\section*{Does a constant gap-state density bias the hole barrier of Pd on WSe$_2$?}

\subsection*{Question}

I want to estimate the barrier for hole injection from Pd into a WSe$_2$ layer. A van der Waals gap of width $d$ and permittivity $\varepsilon$ separates the metal from the layer. The layer has $D$ gap states per area and energy, and its charge neutrality level lies $\phi_0$ above the valence edge. I use
\begin{equation}
\Phi_n=S(\Phi_M-\chi)+(1-S)(E_g-\phi_0),\qquad
S=\frac{1}{1+e^2Dd/\varepsilon},
\label{eq:std}
\end{equation}
and then $\Phi_p=E_g-\Phi_n$.

The step I doubt is the constant $D$. In my estimate the Fermi level ends up below the neutrality level, and the density may well grow toward the valence edge. Can I repair the formula by putting the density at the Fermi level into $S$? And how far does the hole barrier move?

\subsection*{Answer}

That repair overshoots. The barrier depends on the density averaged between the neutrality level and the Fermi level, while the density at the Fermi level sets the slope $d\Phi_n/d\Phi_M$. For a density that changes linearly with energy, the first correction to the barrier is half of what your replacement gives. In the model contact worked out below, the hole barrier rises from 236 meV to 283 meV.

\subsubsection*{Premises and signs}

Here $e>0$, $\varepsilon$ is the absolute permittivity of the gap, and $\Phi_M$, $\chi$, $E_g$, $\phi_0$, $\Phi_n$ and $\Phi_p$ are energies. The barriers are $\Phi_n=E_C-E_F$ and $\Phi_p=E_F-E_V$, taken in the layer under the metal. The gap states form one sheet at distance $d$ from the metal surface and shift rigidly with the band edges. They are filled up to $E_F$ and empty above it. Dopants and carriers in the bands contribute no charge, and contact leaves $\Phi_M$ and $\chi$ unchanged.

Two energies, both measured downward from the neutrality level, shorten the algebra:
\begin{equation}
y=E_V+\phi_0-E_F=\Phi_n-(E_g-\phi_0),\qquad
Y=\Phi_M-\chi-(E_g-\phi_0).
\label{eq:yY}
\end{equation}
The first is the actual depth of the Fermi level. The second is the depth it would have without charge in the layer. The hole barrier is $\Phi_p=\phi_0-y$, so a smaller $y$ means a higher hole barrier.

\subsubsection*{Where the constant density enters}

Let $D(s)$ be the density at depth $s$ below the neutrality level. The sheet is neutral when its states are filled up to that level. With the Fermi level at depth $y>0$, the states between the two levels are empty, and the sheet carries the charge per area
\begin{equation}
\sigma=e\int_0^y D(s)\,ds .
\label{eq:sigma}
\end{equation}
The metal surface carries $-\sigma$. By Gauss's law the field in the gap has magnitude $\sigma/\varepsilon$ and points from the layer to the metal. The layer is therefore at the higher potential, by $\sigma d/\varepsilon$, and the local vacuum level is lower there by $e\sigma d/\varepsilon$.

Measured from the common Fermi level, the vacuum level lies at $\Phi_M$ beside the metal and at $\Phi_n+\chi$ beside the layer. Hence
\begin{equation}
\Phi_M-\chi-\Phi_n=\frac{e\sigma d}{\varepsilon}
\quad\Longrightarrow\quad
Y=y+\frac{e^2d}{\varepsilon}\int_0^y D(s)\,ds .
\label{eq:balance}
\end{equation}
Nothing has been assumed yet about the shape of $D$. Since $D\ge0$, the right-hand side grows with $y$, so there is at most one solution.

The constant density enters at this point. It turns the integral into the product $D_0y$, and the balance becomes linear:
\begin{equation}
Y=(1+A)\,y_0,\qquad A=\frac{e^2D_0d}{\varepsilon},\qquad
y_0=SY,\qquad S=\frac{1}{1+A}.
\label{eq:uniform}
\end{equation}
Putting the definitions (\ref{eq:yY}) into $y_0=SY$ returns your formula (\ref{eq:std}). From here on, $S$ denotes this value, computed with the density $D_0$ at the neutrality level.

\subsubsection*{The first correction}

Write $D(s)=D_0+\Delta D(s)$ and $y=y_0+\delta y$. To first order in $\Delta D$, the balance (\ref{eq:balance}) gives
\begin{equation}
(1+A)\,\delta y=-\frac{e^2d}{\varepsilon}\int_0^{y_0}\Delta D(s)\,ds
\quad\Longrightarrow\quad
\delta y=-(1-S)\int_0^{y_0}\frac{\Delta D(s)}{D_0}\,ds ,
\label{eq:general}
\end{equation}
where $A/(1+A)=1-S$ was used. Additional states between the two levels add positive charge to the layer, and the Fermi level then settles closer to the neutrality level.

The simplest departure from a constant is a slope,
\begin{equation}
D(s)=D_0\left(1+\frac{s}{w}\right),\qquad w>0 .
\label{eq:linear}
\end{equation}
The energy $w$ is the depth at which the density has doubled. Equation (\ref{eq:general}) then gives
\begin{equation}
\Delta\Phi_p=-\delta y=\frac{(1-S)\,y_0^2}{2w}
=\frac{(1-S)S^2Y^2}{2w}.
\label{eq:first}
\end{equation}
This is the first correction to the hole barrier. The electron barrier falls by the same amount, because $\Phi_n+\Phi_p=E_g$.

For the linear density the full balance can also be solved. Inserting (\ref{eq:linear}) into (\ref{eq:balance}) and multiplying by $S$ gives a quadratic equation,
\begin{equation}
y=y_0-b\,y^2,\qquad b=\frac{1-S}{2w},\qquad
y=\frac{\sqrt{1+4by_0}-1}{2b}.
\label{eq:full}
\end{equation}
The positive root belongs to $Y>0$, the case of a Fermi level below the neutrality level.

The same equation bounds the error of (\ref{eq:first}). Because $by^2>0$, we have $y<y_0$, and therefore $y_0-y=by^2<by_0^2$. This in turn means $y>y_0(1-by_0)$. For $by_0<1$ both sides may be squared, and $(1-by_0)^2\ge1-2by_0$ leads to
\begin{equation}
by_0^2\,(1-2by_0)<y_0-y<by_0^2 .
\label{eq:bracket}
\end{equation}
So the first correction overestimates the rise of the hole barrier, and the excess is less than the fraction $2by_0$ of the correction itself.

\subsubsection*{Size for Pd on a model WSe$_2$ layer}

For the metal I take the (111) face of Pd, with the compiled work function $\Phi_M=$ 5.67 eV (listed by Patra, 2017). The choice of face is an assumption. So are all parameters of the layer and the gap, which makes the barriers below those of a model contact:
\begin{itemize}
\item electron affinity $\chi=$ 4.0 eV and band gap $E_g=$ 1.6 eV;
\item neutrality level $\phi_0=$ 0.8 eV above the valence edge;
\item density $D_0=$ 0.1 eV$^{-1}$\,nm$^{-2}$ at the neutrality level;
\item gap width $d=$ 0.3 nm, with the permittivity of vacuum;
\item doubling energy $w=$ 1 eV.
\end{itemize}

These inputs give $Y=$ 0.870 eV, $A=$ 0.543 and $S=$ 0.648. With a constant density, the Fermi level lies $y_0=$ 0.564 eV below the neutrality level, and the hole barrier is 236 meV.

With the slope included, the first correction (\ref{eq:first}) is 55.9 meV. The root in (\ref{eq:full}) gives a rise of 47.0 meV, and hence a hole barrier of 283 meV. Relative to the constant-density barrier, the rise is 20 percent. The bound $2by_0$ equals 0.20 here, so the first correction exceeds the full rise by less than this fraction of the correction itself.

The doubling energy is the parameter that carries the dropped assumption. The table varies it and keeps everything else fixed. The second column is the density at the valence edge divided by $D_0$, which equals $1+\phi_0/w$.

\begin{center}
\begin{tabular}{cccc}
$w$ (eV) & $D(\phi_0)/D_0$ & first correction (meV) & full rise (meV)\\
\hline
0.5 & 2.6 & 112 & 81.8\\
1 & 1.8 & 55.9 & 47.0\\
2 & 1.4 & 28.0 & 25.5
\end{tabular}
\end{center}

In all three rows the Fermi level stays inside the band gap, as the model requires.

\subsubsection*{Why the density at the Fermi level is the wrong replacement}

Divide the integral in (\ref{eq:balance}) by $y$ to define a mean density $\bar D$. The balance then reads
\begin{equation}
y=\bar S\,Y,\qquad
\bar S=\frac{1}{1+e^2\bar Dd/\varepsilon},\qquad
\bar D=\frac1y\int_0^yD(s)\,ds .
\label{eq:mean}
\end{equation}
Your formula (\ref{eq:std}) therefore keeps its form if $S$ is replaced by $\bar S$. For the linear density, $\bar D=D_0[1+y/(2w)]$.

The slope follows from differentiating (\ref{eq:balance}) with respect to $Y$:
\begin{equation}
S_1=\frac{d\Phi_n}{d\Phi_M}=\frac{dy}{dY}
=\frac{1}{1+e^2D(y)d/\varepsilon}.
\label{eq:slope}
\end{equation}
Here the density is the one at the Fermi level, $D(y)=D_0(1+y/w)$. A small change of work function moves the Fermi level through the states at that energy, so those states set the response. The total charge comes from all the states emptied on the way down from the neutrality level.

With a constant density $\bar S$ and $S_1$ coincide, and one number serves both purposes. With a slope they separate at first order:
\begin{equation}
\bar S\simeq S\left[1-(1-S)\frac{y_0}{2w}\right],\qquad
S_1\simeq S\left[1-(1-S)\frac{y_0}{w}\right].
\label{eq:half}
\end{equation}
If you put $S_1$ in place of $\bar S$ in the barrier formula, the first correction is doubled. In the model contact $\bar S=$ 0.594 and $S_1=$ 0.548. Your replacement would raise the hole barrier by 86.8 meV, where the balance gives 47.0 meV.

The difference also matters when a neutrality level is read from a set of metals. Suppose the gap and the layer have the same parameters for all these metals, and a straight line is fitted to $\Phi_n$ against $\Phi_M$. In the limit of work functions close to that of Pd, the line is the tangent with slope $S_1$. Interpreting it through (\ref{eq:std}) yields an apparent neutrality level $\phi_0'$ with
\begin{equation}
\phi_0-\phi_0'=\frac{y-S_1Y}{1-S_1}=\frac{y^2}{2(w+y)} .
\label{eq:apparent}
\end{equation}
The second equality follows from $Y=(1+A)y+Ay^2/(2w)$ and $1/S_1=1+A+Ay/w$. They give $y-S_1Y=S_1Ay^2/(2w)$ for the numerator and $1-S_1=S_1A(1+y/w)$ for the denominator. In the model contact, the apparent neutrality level lies 88.1 meV too close to the valence edge.

\subsubsection*{A bound that needs neither $D_0$ nor $d$}

The first correction (\ref{eq:first}) contains the density at the neutrality level and the gap width through $S$ alone, in the factor $(1-S)S^2$. This factor vanishes at both ends. For $S\to1$ the charge in the gap states produces too small a potential step for their slope to matter. For $S\to0$ the Fermi level hardly leaves the neutrality level and does not sample the slope. Setting the derivative $2S-3S^2$ to zero puts the maximum at $S=2/3$, where the factor equals $4/27$.

Combined with the upper bound in (\ref{eq:bracket}), this gives
\begin{equation}
0<\Delta\Phi_p<\frac{2Y^2}{27\,w}
\label{eq:max}
\end{equation}
for the full rise, for every $D_0>0$ and $d>0$ that leave the Fermi level between the neutrality level and the valence edge. For Pd and the assumed $\chi$, $E_g$, $\phi_0$ and $w$, the bound is 56.1 meV. The first correction found above reaches 99.8 percent of it. The assumed density and gap width thus put the model contact close to the worst case for this $w$.

The full rise of the hole barrier passes through a maximum as $D_0$ grows, and it stays below both the first correction and the result of putting $S_1$ into the barrier formula. The three are plotted against $D_0$ for the Pd contact, with $d=$ 0.3 nm, $w=$ 1 eV and the assumed $\chi$, $E_g$ and $\phi_0$ held fixed. The first correction touches the bound (\ref{eq:max}) close to the density of the model contact, while the replacement by $S_1$ exceeds the bound there.

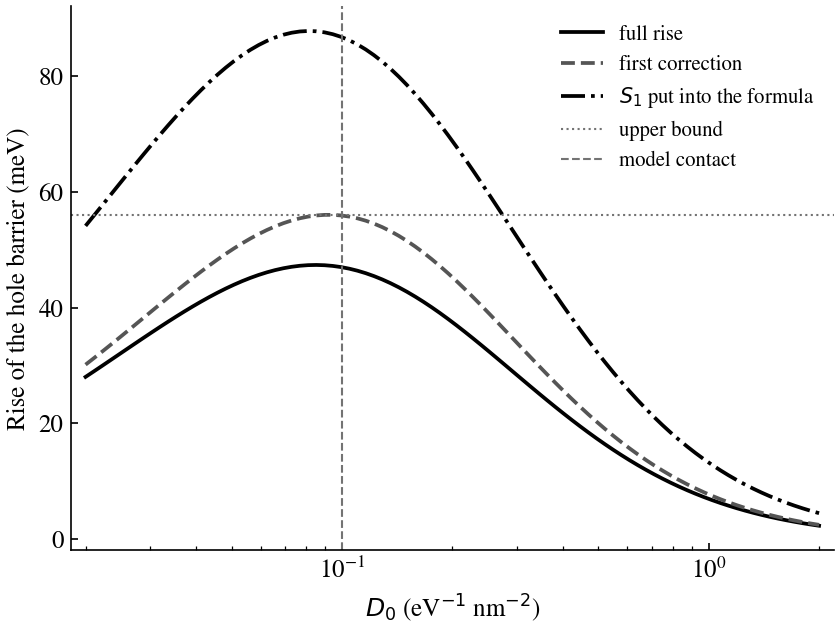

The bound can be turned into a condition for using a constant density. Suppose you accept an error of 10 meV in the hole barrier. It is then sufficient that $w$ be at least 5.61 eV. In terms of the density, the increase from the neutrality level to the valence edge may be up to 14 percent of $D_0$.

\subsubsection*{If the density has a minimum at the neutrality level}

A slope is one possible shape. Take instead a density that is symmetric about the neutrality level and has the same value at the valence edge as (\ref{eq:linear}):
\begin{equation}
D(s)=D_0\left(1+\frac{s^2}{\phi_0w}\right).
\label{eq:sym}
\end{equation}
The general correction (\ref{eq:general}) now gives
\begin{equation}
\Delta\Phi_p=\frac{(1-S)\,y_0^3}{3\phi_0w},
\label{eq:symshift}
\end{equation}
which is $2y_0/(3\phi_0)$ times the result for the slope. With $y_0<\phi_0$ this ratio is below $2/3$, because the symmetric density adds fewer states between the neutrality level and the Fermi level than the linear one does. For the model contact the first correction becomes 26.3 meV, and a numerical solution of the balance gives a rise of 23.2 meV.

The two shapes differ on the other side of the neutrality level. For a metal with $Y<0$, the Fermi level lies above that level and $y_0$ is negative. The slope correction (\ref{eq:first}) contains $y_0^2$, so it still raises $\Phi_p$ and lowers $\Phi_n$. The symmetric correction (\ref{eq:symshift}) contains $y_0^3$ and changes sign, so it moves the Fermi level toward the neutrality level from either side.

For your Pd contact, then, keep formula (\ref{eq:std}) and use the mean density (\ref{eq:mean}) in $S$. With a linear density you can start from $y_0$, add the correction (\ref{eq:first}) to the hole barrier, and use (\ref{eq:full}) when $2by_0$ exceeds the relative error you accept in that correction.